# Filter time for threshold endpoint detection on a ramp

## The model and its dimensions

**Student:** An aluminium etch is to be stopped when the AlCl emission falls through a threshold. Smoothing the signal suppresses noise but delays the stop. What fixes the best filter time?

**Lecturer:** Start with a model signal. Normalise the emission to its plateau and let it fall as $x(t)=1-mt$ for $t>0$, with constant $m>0$. The threshold is $\theta=1-d$, so the true crossing is at $t_c=d/m$. Samples $z_n=x(t_n)+\xi_n$ are taken at spacing $\Delta$. The $\xi_n$ are independent Gaussian variables with mean zero and standard deviation $s$. The position of $t_c$ within a sampling interval is uniformly distributed. The exponential filter of time $T$ is

$$y_n=a\,y_{n-1}+(1-a)z_n,\qquad a=e^{-\Delta/T}.$$

We compare $y_n$ with $\theta$ and make no correction for lag. For now, take the ramp to extend indefinitely on both sides of the crossing, so that the filter is in its steady state and $d$ drops out.

**Student:** Then dimensions settle it. The unit of the signal must cancel, so $s$ and $m$ enter as $\tau=s/m$. That is a time, so the best $T$ should be $\tau$ times a number.

**Lecturer:** The spacing $\Delta$ is a time too, which leaves a dimensionless group,

$$\rho=\frac{\tau}{\Delta}=\frac{s}{m\Delta}.$$

It measures the noise against the fall of the signal in one sample. Dimensions give $T_{\rm opt}=\Delta\,f(\rho)$ and leave the function $f$ open.

A further premise fixes its exponent. If $T\gg\Delta$, the filter averages of order $T/\Delta$ samples and leaves a variance of order $s^2\Delta/T$. Then $s$ and $\Delta$ enter through the product $s^2\Delta$. The time that can be built from this product and $m$ is $(s^2\Delta/m^2)^{1/3}$, so $f\propto\rho^{2/3}$ in that regime.

## The timing error

**Student:** That gives neither the coefficient nor the place where the regime ends.

**Lecturer:** For those, unroll the recursion:

$$y_n=(1-a)\sum_{k=0}^{\infty}a^k z_{n-k}.$$

The weights sum to one, and their mean age is $L=\Delta a/(1-a)$. On a ramp the mean output is therefore $x(t_n-L)$. The sum of the squared weights gives the output variance, $\sigma_y^2=s^2(1-a)/(1+a)$. Both results can be written with one time,

$$H=L+\frac{\Delta}{2}=\frac{\Delta}{2}\,\frac{1+a}{1-a}=\frac{\Delta}{2}\coth\frac{\Delta}{2T},\tag{1}$$

which increases with $T$ from the value $\Delta/2$ at $T=0$. Dividing the output noise by the slope defines the jitter $\sigma_t$:

$$\sigma_t^2=\frac{\sigma_y^2}{m^2}=\frac{\tau^2\Delta}{2H}.\tag{2}$$

**Student:** You have divided an error in level by a slope. Why is that an error in time?

**Lecturer:** Let $\Phi$ be the standard normal distribution function and $\varphi$ its density. The probability that the output is below the threshold at sample $n$ is

$$P_n=\Phi\!\left(\frac{t_n-t_c-L}{\sigma_t}\right).$$

It rises from zero to one, so the increments $P_n-P_{n-1}$ form a distribution of switching times. I define the timing mean-square error $J$ as the mean square of this distribution about $t_c$. If the output crosses once, an increment is the probability that the detector fires at that sample. If it can recross, an increment is the probability of a downward crossing minus that of an upward one, and $J$ counts the crossings with those signs.

The distribution is that of a Gaussian time, with mean $t_c+L$ and variance $\sigma_t^2$, rounded up to the next sample. Because the position of the grid is uniform, rounding adds an independent delay with mean $\Delta/2$ and variance $\Delta^2/12$. The mean delay is thus $H$, and

$$J=H^2+\frac{\tau^2\Delta}{2H}+\frac{\Delta^2}{12}.\tag{3}$$

## Long and short filters

**Student:** I want the answer in terms of $T$, since that is what I set.

**Lecturer:** For $T\gg\Delta$, equation (1) gives $H=T+\Delta^2/(12T)+\dots$, and so

$$J=T^2+\frac{s^2\Delta}{2Tm^2}+\frac{\Delta^2}{4}-\frac{\tau^2\Delta^3}{24T^3}+\dots\tag{4}$$

The third and fourth terms are smaller than the first and second, respectively, by factors of order $(\Delta/T)^2$. Keep the first two, the squared lag and the squared jitter. Their derivative $2T-\tau^2\Delta/(2T^2)$ vanishes at

$$\boxed{\,T_0=\left(\frac{s^2\Delta}{4m^2}\right)^{1/3}=\Delta\left(\frac{\rho}{2}\right)^{2/3},\qquad J_0=3T_0^2\,}\tag{5}$$

At this point the squared lag is $T_0^2$ and the squared jitter is $2T_0^2$. Both the filter time and the root-mean-square error scale as $s^{2/3}m^{-2/3}\Delta^{1/3}$.

**Student:** Your noise term diverges as $T\to0$. With the filter switched off I still have a finite error.

**Lecturer:** That limit violates the premise $T\gg\Delta$. For $T\ll\Delta$ the small quantity is $a$. Inserting $H=(\Delta/2)(1+2a+\dots)$ in (3) gives

$$J=\tau^2+\frac{\Delta^2}{3}+(\Delta^2-2\tau^2)\,a+O(a^2).\tag{6}$$

The unfiltered error is $J_{\rm raw}=\tau^2+\Delta^2/3$, and the first correction is exponentially small in $\Delta/T$. Its sign changes at $\rho=1/\sqrt2$. Above that value a little filtering lowers $J$, and below it a little filtering raises $J$.

## Large and small noise

**Student:** Could a lot of filtering help where a little does harm?

**Lecturer:** No. Equation (3) is convex in $H$, with its stationary point at $H=T_0$. Since $H\ge\Delta/2$, that point can be reached with a positive filter time when $T_0>\Delta/2$, which is again $\rho>1/\sqrt2$. Inverting (1) then gives

$$T_{\rm opt}=\frac{\Delta}{\ln\dfrac{2T_0+\Delta}{2T_0-\Delta}},\qquad J_{\min}=3T_0^2+\frac{\Delta^2}{12}.\tag{7}$$

For $\rho\le1/\sqrt2$ the minimum lies at the boundary, with $T_{\rm opt}=0$ and $J_{\min}=J_{\rm raw}$. The two branches join at $J_{\min}=5\Delta^2/6$.

For $\rho\gg1$, expanding the logarithm gives the leading correction to the cube-root law:

$$T_{\rm opt}=T_0\left(1-\frac{\Delta^2}{12T_0^2}+\dots\right).$$

The relative correction falls as $\rho^{-4/3}$. Just above the crossover, use the optimal weight $a=(2T_0-\Delta)/(2T_0+\Delta)$ with $2T_0/\Delta=(\sqrt2\rho)^{2/3}$. To first order, $a=(\sqrt2\rho-1)/3$. The weight starts linearly from zero, and $T_{\rm opt}=\Delta/\ln(1/a)$ starts as an inverse logarithm.

**Student:** So the cube-root law needs large noise?

**Lecturer:** Large compared with $m\Delta$, yes. At the opposite extreme, $\rho\ll1$, the root-mean-square error is $(\Delta/\sqrt3)(1+3\rho^2/2+\dots)$, and the wait for the next sample dominates it.

**Student:** Then I will sample faster. Equation (5) says that the error goes to zero as $\Delta^{1/3}$.

**Lecturer:** It does if $s$ stays fixed. Suppose instead that the variance of a sample grows as $1/\Delta$. Then $s^2\Delta$ is fixed and so is $T_0$. By (7), $J_{\min}$ approaches the floor $3T_0^2$, with an excess of $\Delta^2/12$. The crossover to the unfiltered regime is at $\Delta=2T_0$, where this excess is one ninth of the floor. Starting from there, no increase of the sampling rate can remove more than a tenth of $J_{\min}$.

## Numbers for an AlCl trace

**Student:** How large are these times for an etch?

**Lecturer:** Take a model trace with assumed parameters. The AlCl emission falls by 0.02 of its plateau per second, and the threshold lies 0.3 of the plateau below the top. The sample spacing is 0.05 s, and the noise is 0.04 of the plateau. The results belong to this model trace.

We get $\tau$ = 2 s and $\rho$ = 40. Equation (5) gives $T_0$ = 0.368 s, and the optimum (7) is shorter by 0.15 percent. The weight of the newest sample is $1-a$ = 0.127. A mean delay of 0.368 s and a jitter of 0.521 s give $\sqrt{J_{\min}}$ = 0.638 s.

Two lower assumed noise levels, with the same slope and spacing, carry us through the crossover:

| $s$ | $\rho$ | $T_0$ (s) | $T_{\rm opt}$ (s) | $\sqrt{J_{\min}}$ (s) | $\sqrt{J_{\rm raw}}$ (s) |
|---|---|---|---|---|---|
| 0.04 | 40 | 0.368 | 0.368 | 0.638 | 2.00 |
| 0.004 | 4 | 0.0794 | 0.0767 | 0.138 | 0.202 |
| 0.0005 | 0.500 | 0.0198 | 0 | 0.0382 | 0.0382 |

In the last row $\rho<1/\sqrt2$, so the best choice is no filter, although (5) still returns a positive time.

**Student:** Suppose the slope changes from wafer to wafer. How much do I lose by being mistuned?

**Lecturer:** Put $r=T/T_0$ in the two leading terms of (4):

$$\frac{J}{J_0}=\frac13\left(r^2+\frac2r\right)=1+\frac{(r-1)^2(r+2)}{3r}.\tag{8}$$

Near the optimum the fractional excess is $(r-1)^2$. For small $r$ the jitter dominates, and the lag adds a relative correction $r^3/2$. For large $r$ the lag dominates, and the jitter adds $2/r^3$. They are equal at $r=2^{1/3}$.

Doubling $T$ raises $\sqrt J$ by 29 percent, and halving it raises $\sqrt J$ by 19 percent. If the slope is twice the one you tuned for, $r=2^{2/3}$, and $\sqrt J$ is 12 percent above the best value for that slope.

## A ramp with a beginning

**Student:** The emission has not been falling for ever. With a shallow threshold the filter has no time to build up its lag.

**Lecturer:** That restores $d$, through the group $q=t_c/T$. For $T\gg\Delta$ the filter obeys $T\dot y=x-y$. Starting on the plateau, its noise-free output is

$$y=1-m\left[t-T\left(1-e^{-t/T}\right)\right].$$

It reaches the threshold at $t=wT$, where

$$w-1+e^{-w}=q,$$

and the delay is $\delta=(w-q)T$. For $q\gg1$, put $w\approx q+1$ in the exponential. For $q\ll1$, expand the equation as $w^2/2-w^3/6+\dots=q$, which gives $w=\sqrt{2q}+q/3+\dots$. The two limits are

$$\frac{\delta}{T}\approx1-e^{-1-q}\quad(q\gg1),\qquad \frac{\delta}{T}\approx\sqrt{2q}-\frac{2q}{3}\quad(q\ll1).$$

Their leading terms meet at $q=1/2$. For a shallow threshold the delay grows as $\sqrt{2t_cT}$, so the squared lag in (4) has the wrong power of $T$ there.

Equation (5) thus needs $\Delta\ll T_0\ll t_c$. Up to numerical factors, this is a window for the noise:

$$m\Delta\ll s\ll\sqrt{\frac{d^3}{m\Delta}}.$$

The upper bound is the sense in which the noise must be small. It also places the threshold many filtered standard deviations below the plateau, because $d/\sigma_y=t_c/(\sqrt2\,T_0)$ at the optimum. For the first row of the table, $t_c$ = 15 s, $t_c/T_0$ = 40.7 and $d/\sigma_y$ = 28.8.

**Student:** If I know the lag, why tolerate it? I can raise the threshold by $mT$.

**Lecturer:** With a known slope that cancels the bias for $T\gg\Delta$. The rounding variance $\Delta^2/12$ is constant and the squared jitter $\tau^2\Delta/(2T)$ falls monotonically, so there is no optimum within the steady-ramp regime.

If your estimate of the slope is $(1-\eta)m$, a bias $\eta T$ survives, and the terms of $J$ that depend on $T$ are, to leading order, $\eta^2T^2+\tau^2\Delta/(2T)$. The optimum moves to $|\eta|^{-2/3}T_0$, provided that this filter time is still long compared with $\Delta$ and short compared with $t_c$. If also $|\eta|^{1/3}T_0\gg\Delta$, these two terms dominate the rounding variance, and $J\approx3|\eta|^{2/3}T_0^2$. An assumed $\eta$ = 0.1 gives a filter time of 1.71 s and an error of 0.296 s for our trace. Equation (5) is the uncorrected case, $\eta=1$.

## Does the output cross once?

**Student:** You counted recrossings with signs. A controller that latches stops the etch at the first crossing and ignores the rest. Is $J$ its error?

**Lecturer:** That depends on whether the output can step upward. One step is $y_n-y_{n-1}=(1-a)(z_n-y_{n-1})$. Its mean is $-m\Delta$ and its variance is $(1-a)^2(s^2+\sigma_y^2)$. Call its standard deviation $\kappa m\Delta$. Using (1) and (2),

$$\kappa^2=\frac{\tau^2}{H(H+\Delta/2)}.$$

An upward step recrosses the threshold if the threshold lies within the height of that step. The mean levels of successive samples are $m\Delta$ apart, and the position of the grid is uniform. The expected number of upward crossings is therefore the mean positive part of a step divided by $m\Delta$:

$$N_\uparrow=\kappa\,\varphi(1/\kappa)-\Phi(-1/\kappa).$$

For $\kappa\ll1$, the expansion of the Gaussian tail gives $N_\uparrow\approx\kappa^3\varphi(1/\kappa)$. Recrossings are then exponentially rare, and $J$ becomes the mean-square error of the latch. For $\kappa\gg1$, expansion about zero argument gives $N_\uparrow\approx\kappa/\sqrt{2\pi}-1/2$.

**Student:** And on which side is the optimum?

**Lecturer:** Subtract (3) from the unfiltered error and factorise:

$$J_{\rm raw}-J=(\kappa^2-1)\left(H^2-\frac{\Delta^2}{4}\right).$$

A filter lowers $J$ if and only if $\kappa>1$. So any filter that helps lies outside the regime of rare recrossings. For $\rho\gg1$, the crossover $\kappa=1$ is at $T\approx\tau$, while the optimum has $\kappa\approx(4\rho)^{1/3}$. Our trace has $\kappa$ = 5.25 and $N_\uparrow$ = 1.63 at its optimum. There, $J$ describes the signed switching distribution, and the first crossing needs its own calculation.

## The first crossing

**Student:** Then does anything in (5) survive for a latch?

**Lecturer:** The exponents do. Take $\Delta\to0$ at fixed $s^2\Delta$ on the steady ramp. The remaining times are $T$ and $T_0$, so the mean-square error of the first crossing is $T_0^2$ times a function of $T/T_0$. Its minimum lies at a fixed multiple of $T_0$.

To find that function, measure time by $v=(t-t_c-T)/T$, and let $X(v)$ be the filtered noise in units of $mT$. It is a stationary Gaussian Markov process with correlation coefficient $e^{-|v-v'|}$ and standard deviation

$$\epsilon=\frac{\sigma_t}{T}=\sqrt2\left(\frac{T_0}{T}\right)^{3/2}.$$

The output is below the threshold when $X\le v$.

For $\epsilon\ll1$, consider a short scaled time $h$ after the first crossing. To leading order the gap $v-X$ has mean $h$ and variance $2\epsilon^2h$. The mean scaled time spent back above the threshold is then

$$\int_0^\infty\Phi\!\left(-\frac{h}{\epsilon\sqrt{2h}}\right)dh=\epsilon^2.$$

The signed sum of all crossing times equals the first crossing time plus the time spent back above. That sum has mean $t_c+T$, so the first crossing has mean delay $T(1-\epsilon^2)$. Its variance is still $\sigma_t^2$ to leading order, since the returns last of order $\epsilon^2T$ and the jitter is $\epsilon T$. Through order $\epsilon^2$,

$$J_{\rm first}\approx T^2(1-2\epsilon^2)+\sigma_t^2=T^2-\sigma_t^2.$$

**Student:** The noise term has changed sign. Noise improves the detector?

**Lecturer:** In this regime the lag makes the detector late, and the noise makes the latch fire earlier. The cross term between these two shifts is $-2\sigma_t^2$, which outweighs the added variance.

At $T=T_0$, however, $\epsilon=\sqrt2$ whatever the noise level, so the expansion does not reach the optimum. Let $g$ be the density of the first crossing in $v$. A path that is below the threshold at $v$ first touched it at some earlier $v'$, where $X=v'$. The Markov property gives

$$\Phi\!\left(\frac v\epsilon\right)=\int_{-\infty}^{v}g(v')\,\Phi\!\left(\frac{v-v'e^{-(v-v')}}{\epsilon\sqrt{1-e^{-2(v-v')}}}\right)dv'.$$

The midpoint rule, with cells of width $\epsilon/8$ from $-9\epsilon/2$ to $7\epsilon/2$, turns this into a triangular linear system for $g$. The timing error is $T(1+v)$. Its moments follow below, beside $\sqrt J$ from (8), all in units of $T_0$.

| $T/T_0$ | $\sqrt J$ | Mean error of first crossing | $\sqrt{J_{\rm first}}$ |
|---|---|---|---|
| 3/4 | 1.8 | -1.1 | 1.7 |
| 1 | 1.7 | -0.2 | 1.2 |
| 5/4 | 1.8 | 0.3 | 1.1 |
| 2 | 2.2 | 1.6 | 1.8 |

In the last column both middle entries are below both outer ones, so the latch has a minimum between $3T_0/4$ and $2T_0$. Its mean error changes from early to late across the same interval. At $T=T_0$ its error is smaller than $\sqrt{J_0}$. These numbers hold in the limit $\Delta\to0$ that we took.

**Student:** So my first guess, $\tau$, was a crossover and not the optimum.

**Lecturer:** Yes. For a steady linear ramp with independent Gaussian noise, no lag correction and $\rho\gg1$, three times are ordered as $\Delta\ll T_0\ll\tau$. Near $T=\Delta$ the filter begins to average. At $T=T_0$ the error $J$ is least. Near $T=\tau$ the lag has used up the whole gain over the unfiltered signal, and beyond it recrossings die out. For the model AlCl trace these three times are 0.05 s, 0.368 s and 2 s.

Compare the full result (3) with the two leading terms of (4), plotted as $\sqrt J$ against $T$ for this trace, with $\rho$ = 40 and $\Delta$ = 0.05 s held fixed. They agree for $T\gg\Delta$ and part below $T\approx\Delta$, where the approximation diverges while the full result levels off at the unfiltered value of 2.00 s. The error falls to its minimum of 0.638 s near $T_0$ and climbs back through the unfiltered level near $T=\tau$.

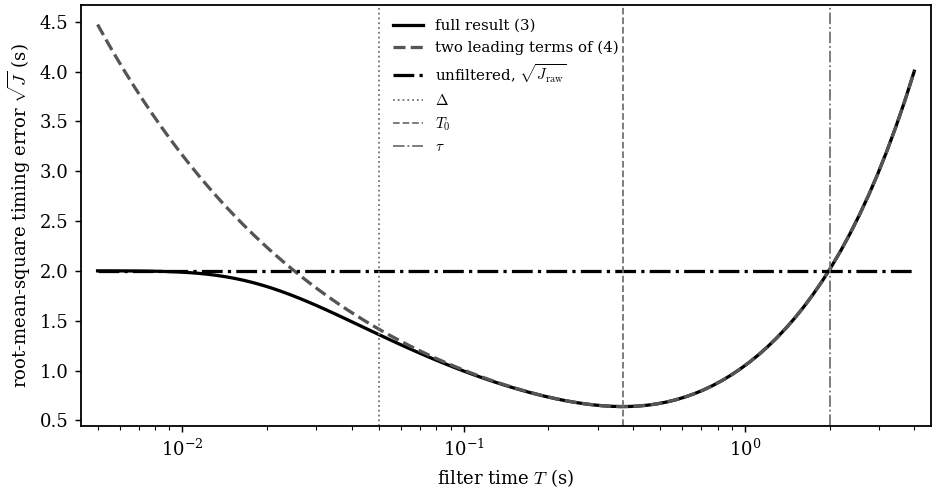

